# Shear strain of indium bumps in a cooled hybrid array

**Model.** A detector chip lies above a silicon readout chip. Indium bumps bridge the gap $h$ between them.

- Both chips stay flat and parallel.
- The chips are rigid against the bumps: the in-plane strain of each chip follows from its temperature and its own layers, and the bump forces do not change it.
- The chips are free to contract in plane and to shift against each other.
- The bumps carry no shear at the joining temperature $T_j$.
- Each chip has a uniform temperature. Both chips share it, except in Problem 8(b).

**Conventions.** In-plane positions $\mathbf r$ are measured at $T_j$. Strains count from the state at $T_j$, positive for extension. The expansion coefficient refers to the length at joining,
$$\alpha(T)=\frac{1}{L(T_j)}\frac{dL}{dT}.$$
The gap $h$ is taken at the temperature at which the strain is evaluated. The shear strain $\gamma$ is the engineering one, twice the tensor component. Indices: $D$ detector chip, $R$ readout chip, $F$ infrared film, $S$ silicon.

## Problem 1. Free contraction of a chip

(a) Find the in-plane displacement field of a chip with isotropic in-plane expansion.
(b) Evaluate the strain for $\alpha(T)=a+s\,(T-T_j)$.
(c) Apply (b) to the silicon readout between $T_j=$ 293 K and 100 K.

**Solution.** (a) Integrating the definition of $\alpha$ gives $L(T)=L(T_j)\,(1+\varepsilon)$ with
$$\varepsilon(T)=\int_{T_j}^{T}\alpha(T')\,dT'.$$
Every in-plane segment scales by the same factor. Without rotation, the displacements of two points differ by
$$\mathbf u(\mathbf r)-\mathbf u(\mathbf r_0)=\varepsilon\,(\mathbf r-\mathbf r_0).$$

(b) With the temperature drop $\theta=T_j-T$,
$$\varepsilon=-a\,\theta+\tfrac12 s\,\theta^2 .$$

(c) The coefficient at 293 K is $a_S=$ 2.6 ppm/K (compiled value, Kaye and Laby Online (NPL)). The slope is assumed, $s_S=$ 0.013 ppm/K². The model readout then has
$$\varepsilon_S=-a_S\theta+\tfrac12 s_S\theta^2,$$
which is −260 ppm. Holding $\alpha_S$ at its value at $T_j$ would give −502 ppm. The strain therefore needs the integral over temperature, not the coefficient at joining times the drop.

## Problem 2. From contraction to shear

A bump sits at distance $r$ from the neutral point, the point at which the two chips have no relative in-plane displacement. Find its shear strain.

**Solution.** Put the origin at the neutral point. By Problem 1 the upper end of the bump moves relative to the lower end by
$$\mathbf d=(\varepsilon_D-\varepsilon_R)\,\mathbf r=\Delta\,\mathbf r,\qquad
\Delta(T)=\int_{T_j}^{T}(\alpha_D-\alpha_R)\,dT'.$$

Let $z$ run from 0 at the readout to $h$ at the detector. Take the vertical displacement in the bump as independent of the in-plane position. The shear strain is then $\partial\mathbf u/\partial z$, and its mean over the height is
$$\frac1h\int_0^h\frac{\partial\mathbf u}{\partial z}\,dz=\frac{\mathbf u(h)-\mathbf u(0)}{h}=\frac{\mathbf d}{h}.$$

The profile of $\mathbf u$ between the ends drops out. The magnitude is
$$\boxed{\gamma=\left|\int_{T_j}^{T}(\alpha_D-\alpha_R)\,dT'\right|\frac{r}{h}}$$

No force law of indium enters: the chips prescribe the displacement of both bump ends. Doubling $h$ halves the strain, and doubling $r$ doubles it.

## Problem 3. Where the neutral point lies

Bump $i$ at $\mathbf r_i$ resists relative displacement with a linear force $-k_i\mathbf d_i$, $k_i>0$. No other in-plane force acts between the chips. There are at least two bumps at different positions.

(a) Find the neutral point.
(b) A dense square array of side $L$ is centred at the origin. Its bumps at $x>0$ are stiffer by a factor $q$ than those at $x<0$. Find the shift of the neutral point.

**Solution.** (a) The relative displacement can contain a shift $\mathbf t$ and a small rotation $\omega$ about the normal $\hat{\mathbf z}$:
$$\mathbf d_i=\Delta\,\mathbf r_i+\mathbf t+\omega\,\hat{\mathbf z}\times\mathbf r_i .$$
Define the stiffness-weighted centroid and the distances from it,
$$\bar{\mathbf r}=\frac{\sum_i k_i\mathbf r_i}{\sum_i k_i},\qquad \mathbf s_i=\mathbf r_i-\bar{\mathbf r},\qquad \sum_i k_i\mathbf s_i=0 .$$

Force balance $\sum_i k_i\mathbf d_i=0$ gives $\Delta\bar{\mathbf r}+\mathbf t+\omega\,\hat{\mathbf z}\times\bar{\mathbf r}=0$. Hence
$$\mathbf d_i=\Delta\,\mathbf s_i+\omega\,\hat{\mathbf z}\times\mathbf s_i .$$

The moment about $\bar{\mathbf r}$ must vanish too:
$$\sum_i k_i\,\mathbf s_i\times\mathbf d_i=\omega\,\hat{\mathbf z}\sum_i k_i s_i^2=0 .$$
The sum is positive, so $\omega=0$ and
$$\mathbf d_i=\Delta\,(\mathbf r_i-\bar{\mathbf r}).$$
The neutral point is the stiffness-weighted centroid. For equal bumps on a square grid it is the centre of the grid.

(b) Replace the sums by integrals over a uniform bump density. The $y$ integrals cancel:
$$\bar x=\frac{\int_{-L/2}^{0}x\,dx+q\int_0^{L/2}x\,dx}{L/2+qL/2}=\frac{q-1}{q+1}\,\frac L4 .$$

For $q=2$ the shift is $L/12$ towards the stiffer half. The middle of the weaker edge then lies $7L/12$ from the neutral point instead of $L/2$. Its strain rises by the factor $7/6$.

## Problem 4. The largest array

Equal bumps form an $N\times N$ grid of pitch $p$. The strain may not exceed $\gamma_p$.

(a) Bound $N$.
(b) Evaluate the bound for $|\Delta|=$ 100 ppm, $h=$ 10 µm, $p=$ 15 µm and an assumed permitted strain $\gamma_p=$ 0.1.

**Solution.** (a) The neutral point is the grid centre. The corner bumps are the farthest, with both coordinates equal to $(N-1)p/2$ in magnitude:
$$r_c=\frac{(N-1)\,p}{\sqrt2}.$$
The condition $|\Delta|\,r_c/h\le\gamma_p$ gives
$$N\le 1+\frac{\sqrt2\,\gamma_p h}{p\,|\Delta|}.$$
In terms of the side $\ell=(N-1)p$ between outer bump centres,
$$\ell\le\ell_{\max}=\frac{\sqrt2\,\gamma_p h}{|\Delta|}.$$
A finer pitch raises the permitted $N$ and leaves the permitted side unchanged, as long as $h$ is kept.

(b) The largest integer is $N=$ 943. One more row and column would carry the corner strain above $\gamma_p$.

## Problem 5. A detector film on a silicon substrate

The detector chip is a film of thickness $t_F$ bonded to a silicon substrate of thickness $t_S$. Each layer is linearly elastic with a temperature-independent biaxial modulus $M$, so that equal in-plane strains $e$ along $x$ and $y$ with a free surface cause the stress $Me$. The chip is held flat by normal forces and couples without an in-plane resultant. Find $\varepsilon_D$ and $\Delta$ for a readout of plain silicon.

**Solution.** Both layers share the in-plane strain $\varepsilon_D$. Layer $i$ alone would take its free strain $\varepsilon_i$, so its stress changes from joining onward by
$$\delta\sigma_i=M_i(\varepsilon_D-\varepsilon_i).$$

The in-plane force per width vanishes at $T_j$ and at $T$. Stresses left from growth therefore cancel from the balance of changes:
$$M_Ft_F(\varepsilon_D-\varepsilon_F)+M_St_S(\varepsilon_D-\varepsilon_S)=0 .$$
With the stiffness fraction of the film
$$f=\frac{M_Ft_F}{M_Ft_F+M_St_S}$$
this gives
$$\varepsilon_D=(1-f)\,\varepsilon_S+f\,\varepsilon_F .$$

Since $f$ does not depend on temperature, the chip has the effective coefficient $\alpha_D=(1-f)\alpha_S+f\alpha_F$. This coefficient, not that of the film, belongs in the boxed formula. The readout has $\varepsilon_R=\varepsilon_S$, so
$$\Delta=f\,(\varepsilon_F-\varepsilon_S),\qquad
\gamma=f\,|\varepsilon_F-\varepsilon_S|\,\frac rh .$$

The silicon substrate reduces the bump strain by the factor $f$ against a chip made wholly of film material, for which $f=1$. The film takes up the mismatch as stress:
$$\delta\sigma_F=M_F(1-f)(\varepsilon_S-\varepsilon_F).$$

## Problem 6. Biaxial modulus of the substrate

The model substrate is a (001) silicon plate with free faces. Find $M_S$ from the cubic elastic constants.

**Solution.** Take $x,y,z$ along the cube axes, with $\varepsilon_{xx}=\varepsilon_{yy}=e$ and no shear. The free face requires
$$\sigma_{zz}=2C_{12}e+C_{11}\varepsilon_{zz}=0\quad\Rightarrow\quad\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,e .$$
Then
$$\sigma_{xx}=(C_{11}+C_{12})\,e+C_{12}\varepsilon_{zz}=M_S\,e,\qquad
M_S=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$
By symmetry $\sigma_{yy}$ is the same. A rotation about $z$ leaves this equal biaxial strain unchanged, so $M_S$ holds for all in-plane directions.

With $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018), $M_S=$ 180 GPa.

## Problem 7. HgCdTe on silicon, joined to a silicon readout

A hybrid is joined at 293 K and operated at 100 K. Its detector is a model HgCdTe film on the substrate of Problem 6.

| Quantity | Value | Status |
|---|---|---|
| film thickness $t_F$ | 10 µm | given |
| substrate thickness $t_S$ | 500 µm | given |
| grid | 2048 × 2048 | given |
| film coefficient at joining $a_F$ | 5 ppm/K | assumed |
| film slope $s_F$ | 0.01 ppm/K² | assumed |
| film biaxial modulus $M_F$ | 40 GPa | assumed |

Pitch, gap and permitted strain are those of Problem 4(b). Silicon follows Problem 1(c).

(a) Find the contraction mismatch and the stiffness fraction.
(b) Find the corner strain and the permitted side. Compare with a detector chip made wholly of the film material.
(c) Find the stress change in the film.

**Solution.** (a) Problem 1(b) gives $\varepsilon_F=$ −779 ppm for the free film. The mismatch $\varepsilon_F-\varepsilon_S$ is −519 ppm. The stiffness fraction is $f=$ 0.00442.

During cooling at a common chip temperature,
$$\alpha_F-\alpha_S=(a_F-a_S)+(s_S-s_F)(T_j-T).$$
Both terms are non-negative here, and the first is positive. The mismatch therefore grows in magnitude throughout the cooldown, and the bump strain is largest at 100 K.

(b) The corner distance is $r_c=$ 21.7 mm, and the side between outer bump centres is 30.7 mm.

| Detector chip | $\lvert\Delta\rvert$ (ppm) | corner $\gamma$ | $\ell_{\max}$ (mm) |
|---|---|---|---|
| film on silicon | 2.29 | 0.00498 | 616 |
| wholly film material | 519 | 1.13 | 2.72 |

The silicon-backed array meets the permitted strain. The same grid on a chip of film material exceeds it. The two strains differ by the factor $1/f=$ 226. These results belong to the model with its assumed film parameters and silicon slope.

(c) Problem 5 gives $\delta\sigma_F=$ 20.7 MPa. The sign is positive: cooling adds tension to the film, because the free film would contract more than the substrate allows.

## Problem 8. Two design limits of the same array

(a) The substrate is thinned before joining. Find the smallest $t_S$ that keeps the corner strain at 100 K within $\gamma_p$.
(b) At the start of cooling the readout is still at $T_j$ while the detector is colder by $\delta$. Find the $\delta$ that shears the bumps as much as the full cooldown at a common temperature, and the $\delta$ that brings the corner bumps to $\gamma_p$. Use the original substrate.

**Solution.** (a) The permitted stiffness fraction follows from Problem 5:
$$f_p=\frac{\gamma_p h}{|\varepsilon_F-\varepsilon_S|\,r_c}.$$
It is 0.0887, below 1, so a limit on $t_S$ exists. Solving the definition of $f$ for the substrate thickness gives
$$t_{S,\min}=\frac{M_Ft_F}{M_S}\left(\frac1{f_p}-1\right),$$
which is 22.8 µm. A thinner substrate leaves the film a larger share of the stiffness and moves the contraction of the chip towards that of the film.

Solving for the smallest substrate thickness amounts to finding where the corner strain, plotted here against $t_S$, meets $\gamma_p$; the temperature is held at 100 K, the film thickness at 10 µm and the gap at 10 µm, with the grid and pitch of Problem 7. The strain falls as the substrate thickens and crosses the permitted value at $t_{S,\min}$. Towards thin substrates it rises towards the value for a chip made wholly of film material.

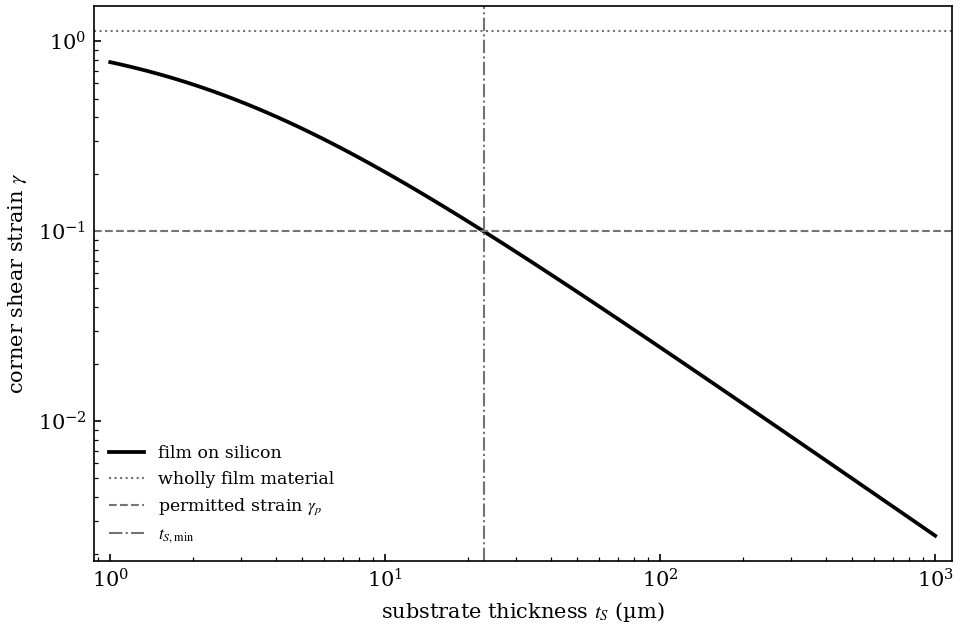

(b) With unequal temperatures each chip has its own upper limit of integration:
$$\Delta=\int_{T_j}^{T_D}\alpha_D\,dT'-\int_{T_j}^{T_R}\alpha_R\,dT'.$$
For $T_R=T_j$ the second integral vanishes. Let $a_D=(1-f)a_S+fa_F$ and $s_D=(1-f)s_S+fs_F$. Then
$$|\Delta|=a_D\delta-\tfrac12 s_D\delta^2 .$$
The root that vanishes with $|\Delta|$ is
$$\delta=\frac{2|\Delta|}{a_D+\sqrt{a_D^2-2s_D|\Delta|}} .$$

Inserting $|\Delta|=$ 2.29 ppm from Problem 7 gives $\delta=$ 0.881 K. A temperature difference below one kelvin thus shears the bumps of this model as much as the whole cooldown at a common temperature.

The permitted strain at the corner corresponds to $|\Delta|=\gamma_ph/r_c=$ 46.1 ppm, which gives $\delta=$ 18.5 K. With silicon on both sides, the array size is therefore bounded by two conditions: the residual mismatch $f(\varepsilon_F-\varepsilon_S)$ at the operating temperature, and the temperature difference between the chips on the way there.